\paragraph{What the two constants contain.}
Take nondegenerate electrons of constant mobility $\mu$ at temperature $T$ in a well $0<x<L$, reflecting at $x=0$, perfectly absorbing at $x=L$, with no applied field inside. Let their line density $\rho$ raise the local potential energy by $q^2\rho L/C$, where $C$ is the well's capacitance and $q$ the elementary charge. With Einstein's relation $D=\mu k_BT/q$, drift and diffusion give
\begin{equation}
\partial_t\rho=D\,\partial_x^2\left(\rho+\frac{q^2L\rho^2}{2Ck_BT}\right).
\end{equation}
The one-mode model sets $\rho=(\pi N/2L)\cos(\pi x/2L)$, with $N$ the mean electron number, and projects onto that cosine. Its square and cube integrate to $L/2$ and $4L/3\pi$, so
\begin{equation}
\frac{dN}{dt}=-\frac{N}{\tau}\left(1+\frac{N}{N_c}\right),\qquad
\tau=\frac{4L^2}{\pi^2D},\qquad N_c=\frac{3Ck_BT}{2q^2}.
\end{equation}

\paragraph{Two groups suffice.}
Rescaling removes both constants: $N/N_c$ is a function of $s=t/\tau$ and $N_0/N_c$, where $N_0=N(0)$. The reciprocal obeys the linear equation $d(1/N)/ds=1/N+1/N_c$, whence
\begin{equation}
N=\frac{N_0e^{-s}}{1+(N_0/N_c)(1-e^{-s})}=\frac{N_\infty}{1+N_*/N_0},
\end{equation}
\begin{equation}
N_\infty=\frac{N_c}{e^s-1},\qquad N_*=\frac{N_c}{1-e^{-s}}.
\end{equation}

\paragraph{Large compared with what?}
Geometric series give
\begin{equation}
N=\begin{cases}
N_0e^{-s}\,(1-N_0/N_*+\dots), & N_0\ll N_*,\\
N_\infty\,(1-N_*/N_0+\dots), & N_0\gg N_*.
\end{cases}
\end{equation}
Small packets leave a fixed fraction; large packets leave a fixed number, the ceiling $N_\infty$, approached from below. The memory of the initial charge,
\begin{equation}
M=\frac{\partial\ln N}{\partial\ln N_0}=\frac{1}{1+N_0/N_*},
\end{equation}
equals $1/2$ at the crossover $N_0=N_*$.

\paragraph{When forgetting happens.}
For $N_0\le N_c$, $M$ exceeds $1/2$ at every finite time. For $N_0>N_c$ it passes $1/2$ at
\begin{equation}
t_m=-\tau\ln\left(1-\frac{N_c}{N_0}\right)
=\frac{\tau N_c}{N_0}\left(1+\frac{N_c}{2N_0}+\dots\right).
\end{equation}

\paragraph{Short and long pulses.}
Expanding in $s$ and in $e^{-s}$,
\begin{equation}
\frac{N_\infty}{N_c}=\begin{cases}
1/s-1/2+s/12+\dots, & s\ll1,\\
e^{-s}\,(1+e^{-s}+\dots), & s\gg1.
\end{cases}
\end{equation}
In the window $N_c/N_0\ll s\ll1$, self-repulsion therefore gives $N\simeq6CL^2/(\pi^2\mu qt)$, from which $k_BT$ has cancelled. Along the ceiling, repulsion and diffusion remove charge equally fast when $N_\infty=N_c$, at $s=\ln2$.

\paragraph{Which parameter matters.}
Treat $C$, $L$, $\mu$, $T$ and $t$ as independent. With $g=s/(1-e^{-s})$,
\begin{equation}
d\ln N_\infty=d\ln C+g\,(2\,d\ln L-d\ln\mu-d\ln t)+(1-g)\,d\ln T.
\end{equation}
Here $g=1+s/2+\dots$ for short pulses and $g=s(1+e^{-s}+\dots)$ for long ones. Since $g>1$, length carries the largest exponent.

\paragraph{A 10 ns transfer pulse.}
At 300 K, take a model pixel with assumed $L=2\,\mu\mathrm{m}$, $C=2$ fF and $\mu=500\,\mathrm{cm^2/(V\,s)}$. Then $\tau=1.25$ ns, $N_c=484$ and $s=7.97$. The ceiling crosses into the diffusive regime at 0.869 ns and ends at 0.167 electrons.

\begin{center}
\begin{tabular}{rrrr}
$N_0$ & $N$ & $N/N_\infty$ & $M$\\
\hline
100 & 0.0286 & 0.171 & 0.829\\
1000 & 0.112 & 0.674 & 0.326\\
10000 & 0.159 & 0.954 & 0.0462
\end{tabular}
\end{center}

The largest packet has $t_m=62.2$ ps. The length exponent is $2g=16.0$; doubling $L$ at fixed $C$ raises the ceiling to 76.4 electrons.

How long must the pulse be before the residue forgets the initial charge? The plot follows $N$ against $t$ for the three packets, together with the ceiling $N_\infty$, at $L=2\,\mu\mathrm{m}$, $C=2$ fF, $\mu=500\,\mathrm{cm^2/(V\,s)}$ and $T=300$ K. The largest packet closes in on the ceiling once $t$ exceeds its $t_m$, well before the ceiling falls through $N_c$ at 0.869 ns, whereas the smallest starts below $N_c$ and never comes close, reaching only 0.171 of $N_\infty$ at 10 ns.

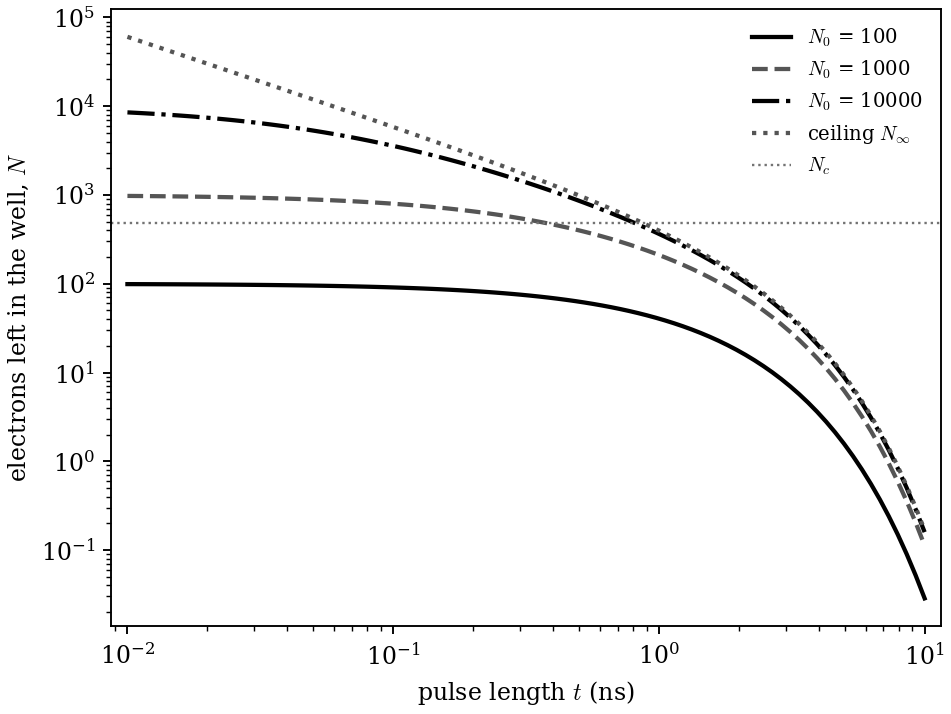

\paragraph{One condition covers every signal.}
The model's residue stays below a target $N_r$ for all $N_0$ when $N_\infty\le N_r$, that is,
\begin{equation}
t\ge\tau\ln\left(1+\frac{N_c}{N_r}\right).
\end{equation}
For $N_r=1$, this pixel needs 7.76 ns; at fixed $C$, the 10 ns pulse allows lengths up to $2.27\,\mu\mathrm{m}$.